\section*{Capacitances from the top-of-the-barrier charge}

In the model of this page, the electron density at the top of the source--drain barrier of a ballistic silicon-on-insulator (SOI) FET depends on the terminal voltages through four parameters. We solve for the density in closed form, infer the parameters from four densities, and carry the errors of the data through to the results.

\subsection*{Data and problem}

The table lists the sheet density $N$ at the top of the barrier of an n-channel SOI FET at $T=400$~K, as a device calculation would yield it. The values are made for this exercise and rounded to three figures. Source and substrate are grounded; $V_G$ and $V_D$ are the gate and drain voltages.

\begin{center}
\begin{tabular}{cccc}
\hline
Point & $V_G$ (V) & $V_D$ (V) & $N$ (cm$^{-2}$) \\
\hline
1 & $0.10$ & $0.30$ & $1.42 \times 10^{9}$ \\
2 & $0.30$ & $0.30$ & $1.17 \times 10^{11}$ \\
3 & $0.50$ & $0.30$ & $6.95 \times 10^{11}$ \\
4 & $0.10$ & $0.70$ & $2.21 \times 10^{9}$ \\
5 & $0.40$ & $0.05$ & $3.57 \times 10^{11}$ \\
\hline
\end{tabular}
\end{center}

Each density has a relative standard error $s=2\,\%$ and each gate voltage a standard error $\sigma_V=1$~mV. These errors are independent, and the drain voltages are taken as free of error. From points 1--4, find the total capacitance, the gate and drain couplings and the density prefactor defined below, with their errors. Then predict point 5.

\subsection*{Model}

Let $q>0$ be the elementary charge and $\phi=kT/q=34.5$~mV. Capacitances are per unit area. The premises are:

\begin{enumerate}
\item Electrons occupy one parabolic subband whose edge at the top of the barrier is $E_0+U$, with $U=0$ for an empty channel at zero bias. Its density of states, spin included, is $gm/\pi\hbar^2$. The mass $m=0.2\,m_e$ and valley degeneracy $g=2$ are assumed values of a model film; they are needed in the last section.
\item There is no scattering, reflection or tunnelling. States moving towards the drain are filled from the source, with Fermi level $E_F$; the other half are filled from the drain, with Fermi level $E_F-qV_D$.
\item The occupations are Boltzmann factors.
\item The top of the barrier couples to gate, drain, source and substrate through constant capacitances with sum $C_\Sigma=C_G+C_D+C_S+C_B$.
\end{enumerate}

Integrating the two streams over kinetic energy gives
\begin{equation}
N=A\,e^{-U/kT},\qquad A=A_0\,b,\qquad b=1+e^{-V_D/\phi},
\label{eq:stat}
\end{equation}
where
\begin{equation}
A_0=\frac{N_{2D}}{2}\,e^{(E_F-E_0)/kT},\qquad N_{2D}=\frac{gmkT}{\pi\hbar^2}.
\end{equation}
The potential at the top of the barrier is $-U/q$. Charge balance over the four terminals, $\sum_j C_j(-U/q-V_j)=-qN$, gives
\begin{equation}
U=U_L+\frac{q^2N}{C_\Sigma},\qquad U_L=-q(\alpha_GV_G+\alpha_DV_D),
\label{eq:elec}
\end{equation}
with the couplings $\alpha_G=C_G/C_\Sigma$ and $\alpha_D=C_D/C_\Sigma$. The unknowns are $C_\Sigma$, $\alpha_G$, $\alpha_D$ and $A_0$.

\subsection*{Closed solution}

Define $N_Q=C_\Sigma kT/q^2$, the density that raises the barrier by $kT$, and $w=N/N_Q$. Inserting \eqref{eq:elec} into \eqref{eq:stat} gives
\begin{equation}
w\,e^{w}=x,\qquad x=\frac{A}{N_Q}\,e^{-U_L/kT}.
\end{equation}
For $w\ge 0$ the left side rises monotonically from zero to infinity, so each $x>0$ has one positive root. This root is the principal branch $W_0(x)$ of the Lambert function:
\begin{equation}
N=\frac{C_\Sigma kT}{q^2}\,W_0\!\left[\frac{q^2A}{C_\Sigma kT}\,e^{-U_L/kT}\right].
\label{eq:lambert}
\end{equation}
Counting the charge in \eqref{eq:elec} from a reference density $N_0$ instead of zero would multiply $A$ by $e^{N_0/N_Q}$ and leave this form unchanged.

The logarithm of $we^w=x$ is
\begin{equation}
\ln\frac{N}{A_0b}+\frac{N}{N_Q}=\frac{\alpha_GV_G+\alpha_DV_D}{\phi},
\label{eq:log}
\end{equation}
and differentiating it gives
\begin{equation}
q\,\frac{\partial N}{\partial V_G}=C_G\,\frac{w}{1+w}.
\end{equation}
For $w\ll1$ the density thus grows exponentially, at the rate $\alpha_G/\phi$; for $w\gg1$ the charge grows linearly, with slope $C_G$. Data that span both regimes separate $\alpha_G$ from $C_\Sigma$.

\subsection*{Inversion}

Equation \eqref{eq:log} is linear in $\ln A_0$, $1/N_Q$, $\alpha_G$ and $\alpha_D$. Points 1--3 share a drain voltage and are spaced by $\Delta=0.2$~V in gate voltage. Their second difference removes everything but $N_Q$:
\begin{equation}
N_Q=\frac{N_1-2N_2+N_3}{\ln\left(N_2^2/N_1N_3\right)}=1.76 \times 10^{11}\ \mathrm{cm^{-2}}.
\label{eq:NQ}
\end{equation}
Hence $C_\Sigma=qN_Q/\phi$, and $w_1=0.00808$, $w_2=0.665$, $w_3=3.95$, $w_4=0.0126$. The difference of points 3 and 1 gives the gate coupling, and that of points 4 and 1, which are $\Delta_D=0.40$~V apart in drain voltage, gives the drain coupling:
\begin{align}
\alpha_G&=\frac{\phi}{2\Delta}\left[\ln\frac{N_3}{N_1}+w_3-w_1\right],\label{eq:aG}\\
\alpha_D&=\frac{\phi}{\Delta_D}\left[\ln\frac{N_4b_1}{N_1b_4}+w_4-w_1\right].
\end{align}
Point 1 then fixes the prefactor:
\begin{equation}
A_0=\frac{N_1}{b_1}\exp\left[w_1-\frac{\alpha_GV_{G,1}+\alpha_DV_{D,1}}{\phi}\right].
\end{equation}
Since $N_{2D}$ and $E_0-E_F$ enter \eqref{eq:lambert} through $A_0$, the inversion does not separate them.

The density $N$ from \eqref{eq:lambert} with the inferred parameters is plotted against $V_G$ at $T=400$~K for $V_D=0.30$~V and $0.70$~V, together with the four points that fix these parameters. Well below $N_Q$, where points 1 and 4 lie, the density grows exponentially and the higher drain voltage multiplies it by a constant factor. Near $N_Q$ the charge raises the barrier and $N$ bends away from the limit without charging, $Ae^{-U_L/kT}$, drawn for the lower drain voltage; this bend, sampled by points 2 and 3, determines $C_\Sigma$.

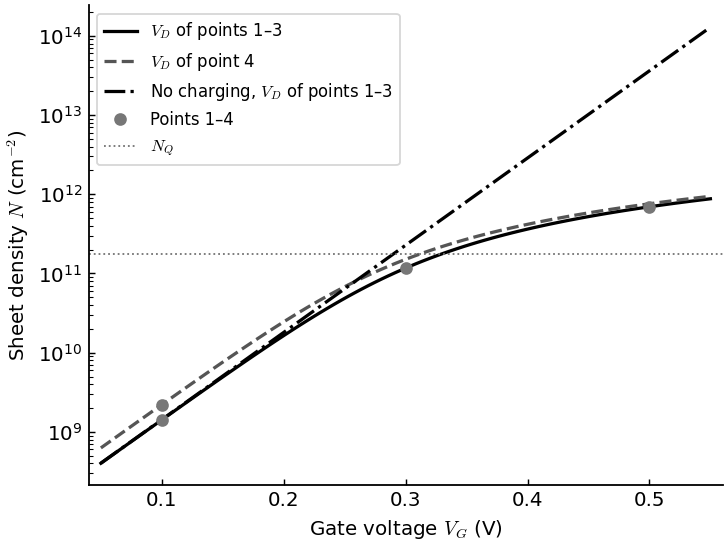

\subsection*{How the errors carry through}

We work to first order in the errors. Varying \eqref{eq:log} at point $i$, at fixed temperature, and collecting the errors of the data in $r_i$ gives
\begin{equation}
\begin{split}
r_i&\equiv(1+w_i)\frac{\delta N_i}{N_i}-\frac{\alpha_G\,\delta V_{G,i}}{\phi}\\
&=\delta\ln A_0+w_i\,\delta\ln C_\Sigma+\frac{V_{G,i}\,\delta\alpha_G+V_{D,i}\,\delta\alpha_D}{\phi}.
\end{split}
\end{equation}
The $r_i$ are independent, with variances
\begin{equation}
\sigma_i^2=(1+w_i)^2s^2+(\alpha_G\sigma_V/\phi)^2.
\end{equation}
The factor $1+w_i$ comes from the charging term: it damps the response of $\ln N$ to $\ln x$, so the inversion amplifies a density error by the same factor.

With $D=w_1-2w_2+w_3$, the differences used above give
\begin{align}
\delta\ln C_\Sigma&=\frac{r_1-2r_2+r_3}{D},\label{eq:dC}\\
\delta\alpha_G&=\frac{\phi}{2\Delta}\left[r_3-r_1-(w_3-w_1)\,\delta\ln C_\Sigma\right],\\
\delta\alpha_D&=\frac{\phi}{\Delta_D}\left[r_4-r_1-(w_4-w_1)\,\delta\ln C_\Sigma\right],\\
\delta\ln A_0&=r_1-w_1\,\delta\ln C_\Sigma-\frac{V_{G,1}\,\delta\alpha_G+V_{D,1}\,\delta\alpha_D}{\phi}.
\end{align}
After substitution each error has the form $\sum_i c_ir_i$, with variance $\sum_i c_i^2\sigma_i^2$. Two errors with coefficients $c_i$ and $c_i'$ have covariance $\sum_i c_ic_i'\sigma_i^2$. The parameters of the model device are:

\begin{center}
\begin{tabular}{lcc}
\hline
Parameter & Value & Relative standard error (\%) \\
\hline
$C_\Sigma$ ($\mu$F/cm$^2$) & $0.82$ & $5.2$ \\
$\alpha_G$ & $0.874$ & $1.6$ \\
$\alpha_D$ & $0.039$ & $10$ \\
$A_0$ (cm$^{-2}$) & $8.1 \times 10^{7}$ & $8.7$ \\
$C_G=\alpha_GC_\Sigma$ ($\mu$F/cm$^2$) & $0.71$ & $3.9$ \\
\hline
\end{tabular}
\end{center}

The errors of $C_\Sigma$ and $\alpha_G$ have the correlation coefficient $-0.85$. They partly cancel in the product, so $C_G$ has a smaller relative error than $C_\Sigma$.

The choice of bias points matters. As all $w_i\to0$, the denominator $D$ in \eqref{eq:dC} vanishes while the $\sigma_i$ stay finite, and the error of $C_\Sigma$ diverges. Lowering the three gate voltages by $0.3$~V would give $D=0.092$ instead of $2.63$, and a first-order relative error of $86\,\%$.

An error in the temperature acts differently. Equation \eqref{eq:NQ} does not contain $T$, so the inferred $C_\Sigma$ scales as $1/T$ and, by \eqref{eq:aG}, $\alpha_G$ scales as $T$. The inferred $C_G$ is unaffected.

\subsection*{Two checks}

Point 5 was not used in the inversion, and at its low drain voltage the drain stream raises $b$ to $1.23$. Equation \eqref{eq:lambert} gives $x=15.2$, $w=2.02$ and $N=3.55 \times 10^{11}\ \mathrm{cm^{-2}}$. This differs from the tabulated density by $0.5\,\%$, less than the standard error of that datum.

To test premise 3, repeat the inversion for $N_Q$ with Fermi--Dirac occupations. We omit the drain stream, whose Boltzmann weight relative to the source stream is $1.7 \times 10^{-4}$ at points 1--3. With $\eta=(E_F-E_0-U)/kT$ and $z=2N/N_{2D}$, the energy integral gives $z=\ln(1+e^\eta)$, so
\begin{equation}
\eta=\ln(e^z-1)=\ln z+\frac{z}{2}+O(z^2).
\end{equation}
By \eqref{eq:elec}, $\eta+N/N_Q$ is linear in $V_G$. Its second difference gives the corrected value $N_Q^{F}$:
\begin{equation}
\frac{1}{N_Q^{F}}=\frac{2\eta_2-\eta_1-\eta_3}{N_1-2N_2+N_3}\simeq\frac{1}{N_Q}-\frac{1}{N_{2D}},
\end{equation}
where the last form keeps the term of first order in $z$. The assumed $m$ and $g$ give $N_{2D}=5.76 \times 10^{12}\ \mathrm{cm^{-2}}$ and $z_3=0.24$. The unexpanded form then raises $C_\Sigma$ by $3.2\,\%$. For this model film, the systematic error from Boltzmann statistics is smaller than the standard error of $5.2\,\%$ that $C_\Sigma$ inherits from the data.